# Logarithmic annealing by a tunnelling front

Holes trapped near the silicon side of an oxide are neutralised by electrons tunnelling from the silicon. The rate falls exponentially with depth, so the boundary between emptied and charged oxide moves in proportion to the logarithm of time. For a uniform hole density in a thick oxide, the threshold voltage then recovers by a fixed amount per decade of time. The derivation gives this amount and its correction for finite oxide thickness.

## Premises and conventions

- SI units. $q>0$ is the elementary charge and $\varepsilon$ the permittivity of the oxide.
- $x$ is the distance from the silicon interface into the oxide. The gate lies at $x=t_{\rm ox}$.
- At $t=0$ a short irradiation has left trapped holes of uniform volume density $p$ in $0<x<w$, with $w<t_{\rm ox}$. There is no other oxide charge that changes later.
- The holes don't move. A hole at depth $x$ is neutralised by an electron from the silicon at the rate
$$k(x)=\frac{e^{-2\kappa x}}{t_0}.$$
Here $\kappa$ is the decay constant of the electron amplitude. Squaring the amplitude doubles the exponent. Both $\kappa$ and $t_0$ are constants, independent of time, field and temperature.
- A neutralised trap stays neutral. The gate exchanges no electrons with the layer.
- Thermal emission of holes is left out at first. Section 7 bounds its effect.
- Interface-trap charge and the gate work function stay fixed.

Abbreviations: $\tau=t/t_0$ and $u(x,t)=\tau e^{-2\kappa x}$.

## 1. Survival of a trapped hole

Let $S(x,t)$ be the probability that a hole at depth $x$ is still present. The rate law gives
$$\frac{\partial S}{\partial t}=-k(x)\,S,\qquad S(x,0)=1 .$$
Since $k$ doesn't depend on time, integration gives
$$S(x,t)=e^{-k(x)t}=\exp\!\left(-\tau e^{-2\kappa x}\right)=e^{-u}.$$

## 2. The front

Define the dimensionless distance
$$y=2\kappa x-\ln\tau .$$
Then $u=e^{-y}$ and
$$S=\exp(-e^{-y}).$$
Depth and time enter through $y$ alone. The profile therefore keeps its shape and shifts rigidly as $\ln t$ grows.

The position of the front is taken as the steepest point of this profile. The first two derivatives are
$$\frac{dS}{dy}=e^{-y}\exp(-e^{-y}),\qquad
\frac{d^2S}{dy^2}=e^{-y}\left(e^{-y}-1\right)\exp(-e^{-y}).$$
The second derivative is positive for $y<0$, zero at $y=0$ and negative for $y>0$. Hence the slope is largest at $y=0$, where $S=1/e$. Setting $y=0$ gives
$$\boxed{x_f(t)=\frac{\ln(t/t_0)}{2\kappa}}$$

For $t\gg t_0$ the survival at the interface, $S(0,t)=e^{-\tau}$, is close to zero, so the front has detached from the interface. In one decade of time it advances by
$$x_f(10t)-x_f(t)=\frac{\ln 10}{2\kappa}.$$

The width follows from the same profile. Solving $S=\exp(-e^{-y})$ for $y$ gives $y=-\ln(-\ln S)$. Between $S=1/10$ and $S=9/10$ the depth therefore changes by
$$\Delta x=\frac{1}{2\kappa}\ln\frac{\ln 10}{\ln(10/9)},$$
which is 3.08 times $1/(2\kappa)$. This width doesn't depend on time.

## 3. From oxide charge to threshold voltage

Let $\delta\phi(x)$ be the change of potential caused by the oxide charge density $\rho(x)$. Threshold is reached at a fixed silicon surface potential and a fixed silicon charge. With fixed interface charge, the potential and the field at $x=0$ are then fixed too:
$$\delta\phi(0)=0,\qquad \delta\phi'(0)=0 .$$
Poisson's equation reads $\delta\phi''=-\rho/\varepsilon$. The first integration gives
$$\delta\phi'(x)=-\frac1\varepsilon\int_0^x\rho(s)\,ds .$$
The second runs from the silicon to the gate. In the double integral, a charge at $s$ contributes for every $x$ between $s$ and $t_{\rm ox}$. Exchanging the order of integration gives
$$\Delta V_T=\delta\phi(t_{\rm ox})
=-\frac1\varepsilon\int_0^{t_{\rm ox}}(t_{\rm ox}-s)\,\rho(s)\,ds .$$
Positive charge lowers the threshold voltage, and charge near the silicon has the longest lever arm.

The mean hole charge density is $\rho=qpS$ in the layer. Thus
$$\Delta V_T(t)=-\frac{qp}{\varepsilon}\int_0^w(t_{\rm ox}-x)\,S(x,t)\,dx .$$
Define the recovery as $R(t)=\Delta V_T(t)-\Delta V_T(0)$. Since $S(x,0)=1$,
$$R(t)=\frac{qp}{\varepsilon}\int_0^w(t_{\rm ox}-x)\left[1-S(x,t)\right]dx .$$
$R$ is positive and grows as the holes are neutralised.

## 4. Recovery per unit of logarithmic time

At fixed $x$, $u$ is proportional to $t$, so $\partial u/\partial\ln t=u$ and
$$\frac{\partial(1-S)}{\partial\ln t}=u\,e^{-u}.$$
The integrand is smooth and the interval finite, so differentiation may be taken under the integral:
$$\frac{dR}{d\ln t}=\frac{qp}{\varepsilon}\int_0^w(t_{\rm ox}-x)\,u\,e^{-u}\,dx .$$

Now take $u$ as the variable of integration. From its definition,
$$x=\frac{\ln\tau-\ln u}{2\kappa},\qquad dx=-\frac{du}{2\kappa u}.$$
The limit $x=0$ becomes $u=\tau$, and $x=w$ becomes $u_w=\tau e^{-2\kappa w}$. The minus sign reverses the limits, and the factor $u$ cancels:
$$\frac{dR}{d\ln t}=\frac{qp}{2\kappa\varepsilon}\int_{u_w}^{\tau}
\left[t_{\rm ox}-\frac{\ln\tau-\ln u}{2\kappa}\right]e^{-u}\,du .$$

Let the front lie inside the layer, many decay lengths from both ends:
$$\tau\gg1,\qquad u_w\ll1 .$$
The limits may then be replaced by $0$ and $\infty$, as Section 5 shows. Two integrals are needed:
$$\int_0^\infty e^{-u}du=1,\qquad \int_0^\infty e^{-u}\ln u\,du=-\gamma ,$$
where $\gamma$ is Euler's constant, 0.5772. The result is
$$\frac{dR}{d\ln t}=\frac{qp}{2\kappa\varepsilon}\left[t_{\rm ox}-\frac{\ln(t/t_0)+\gamma}{2\kappa}\right].$$
The bracket is the mean lever arm of the holes being neutralised at time $t$. Their mean depth is $x_f+\gamma/(2\kappa)$, slightly behind the steepest point as seen from the silicon.

## 5. The replaced limits

**Upper end.** The piece added between $\tau$ and $\infty$ contains $\int_\tau^\infty e^{-u}\ln u\,du$. Integration by parts gives
$$\int_\tau^\infty e^{-u}\ln u\,du=e^{-\tau}\ln\tau+E_1(\tau),\qquad
E_1(\tau)=\int_\tau^\infty\frac{e^{-u}}{u}\,du .$$
In the bracket the terms with $\ln\tau$ cancel. The added piece is
$$A_+=t_{\rm ox}e^{-\tau}+\frac{E_1(\tau)}{2\kappa}.$$
Since $1/u\le1/\tau$ in this range, $E_1(\tau)\le e^{-\tau}/\tau$. Hence $A_+$ vanishes exponentially for $\tau\gg1$.

**Lower end.** The piece added between $0$ and $u_w$ belongs to depths $x>w$. There
$$|t_{\rm ox}-x|\le(t_{\rm ox}-w)+(x-w),\qquad x-w=\frac{\ln(u_w/u)}{2\kappa}.$$
With $e^{-u}\le1$ and $\int_0^{u_w}\ln(u_w/u)\,du=u_w$, the added piece obeys
$$|A_-|\le u_w\left(t_{\rm ox}-w+\frac1{2\kappa}\right).$$
It vanishes in proportion to $u_w$. Both replacements are therefore justified under the two stated conditions.

## 6. Recovery per decade

Let the conditions hold throughout the interval from $t$ to $10t$. The slope is linear in $\ln t$, so its mean over the decade equals its value at the middle, $\ln t+\tfrac12\ln10$. Multiplication by the length $\ln10$ of the interval gives
$$R(10t)-R(t)=\frac{qp\ln10}{2\kappa\varepsilon}\left(t_{\rm ox}-\bar x\right),\qquad
\bar x=\frac{\ln(\sqrt{10}\,t/t_0)+\gamma}{2\kappa}.$$

In a thick oxide, meaning $t_{\rm ox}\gg\bar x$, the lever arm is close to $t_{\rm ox}$:
$$\boxed{R(10t)-R(t)\simeq\frac{q\,p\,t_{\rm ox}\ln10}{2\kappa\varepsilon}}$$

The form is that of a sheet charge at the interface. One decade removes the areal charge $qp\ln10/(2\kappa)$, and division by the oxide capacitance per area, $\varepsilon/t_{\rm ox}$, turns it into a voltage. The finite lever arm reduces the boxed value by the fraction $\bar x/t_{\rm ox}$.

The time $t_0$ enters through $\bar x$ and drops out of the thick-oxide result. The slope on a logarithmic time axis therefore fixes the ratio $p/\kappa$ when $t_{\rm ox}$ and $\varepsilon$ are known. It doesn't fix $p$ and $\kappa$ separately.

## 7. Condition for frozen thermal emission

Let each hole also be emitted thermally, at the depth-independent rate
$$r=\nu\,e^{-E_t/k_BT},$$
and count every emitted hole as lost from the oxide. The two rates add, so the survival becomes $S\,e^{-rt}$. It differs from $S$ by
$$0\le S\left(1-e^{-rt}\right)\le rt .$$
The threshold shift at time $t$ therefore changes by a positive amount of at most
$$rt\,|\Delta V_T(0)|,\qquad
|\Delta V_T(0)|=\frac{qp\,w}{\varepsilon}\left(t_{\rm ox}-\frac w2\right).$$
For the recovery between $t$ and $10t$, both end values shift by amounts between zero and $10\,rt\,|\Delta V_T(0)|$. Their difference changes by no more than this bound. Thermal emission is frozen in this sense when $10\,rt\ll1$ and the bound is small against the recovery per decade.

## 8. Illustration: a cold readout transistor

Take a model readout transistor at 80 K with a thick oxide. The recovery is sought between 1000 s after irradiation and a time ten times later.

| Quantity | Value | Status |
|---|---|---|
| Oxide thickness $t_{\rm ox}$ | 100 nm | given |
| Relative permittivity $\varepsilon/\varepsilon_0$ | 3.9 | assumed |
| Hole density $p$ | 5 × 10¹⁷ cm⁻³ | assumed |
| Depth of hole layer $w$ | 8 nm | assumed |
| Decay constant $\kappa$ | 5.5 nm⁻¹ | assumed |
| Time constant $t_0$ | 10⁻¹³ s | assumed |
| Thermal trap depth $E_t$ | 0.8 eV | assumed |
| Emission prefactor $\nu$ | 10¹³ s⁻¹ | assumed |

**Thermal emission.** At the end of the decade $rt$ is 4.00 × 10⁻³⁴. The bound of Section 7 is 7.13 × 10⁻³⁴ V, so thermal emission is frozen in this model. With the same trap parameters at 300 K, $rt$ would already be 364 at the start of the decade, and the premise would fail.

**Front.** It moves from 3.35 nm to 3.56 nm, an advance of 0.209 nm. At the start $\tau$ is 1.00 × 10¹⁶. At the end $u_w$ is 6.05 × 10⁻²². The front stays inside the hole layer, and both conditions of Section 4 are met.

The survival profile keeps its shape and moves deeper into the oxide by the same distance in each decade of time. Plotted is $S(x,t)$ against depth at four times one decade apart, with $\kappa$ fixed at 5.5 nm⁻¹ and $t_0$ at 10⁻¹³ s. Each curve crosses the horizontal line $S=1/e$ at its front position $x_f$.

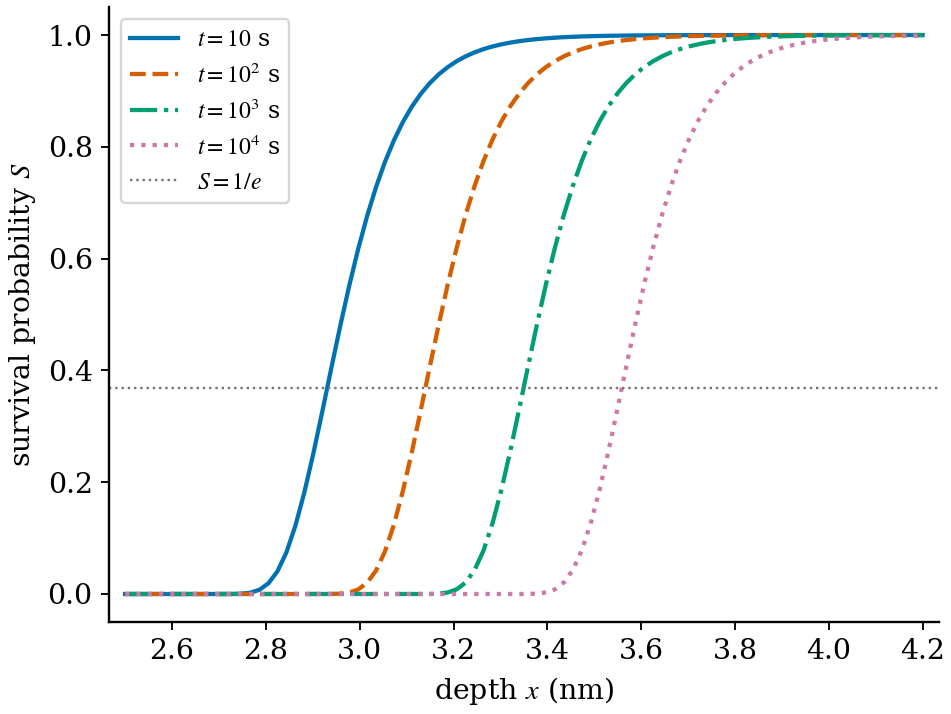

**Thick-oxide result.**
$$\frac{q\,p\,t_{\rm ox}\ln10}{2\kappa\varepsilon}$$
equals 48.6 mV per decade.

**Finite lever arm.** The mean depth $\bar x$ is 3.51 nm, which is 3.5 % of the oxide thickness. The corrected recovery over this decade is 46.9 mV. Numerical integration of the difference $R(10t)-R(t)$ over the finite hole layer, with the survival law of Section 1, gives 46.9 mV.

The threshold voltage of the model transistor thus rises by 46.9 mV during the decade, although thermal emission is frozen. These values belong to the model with the assumed parameters.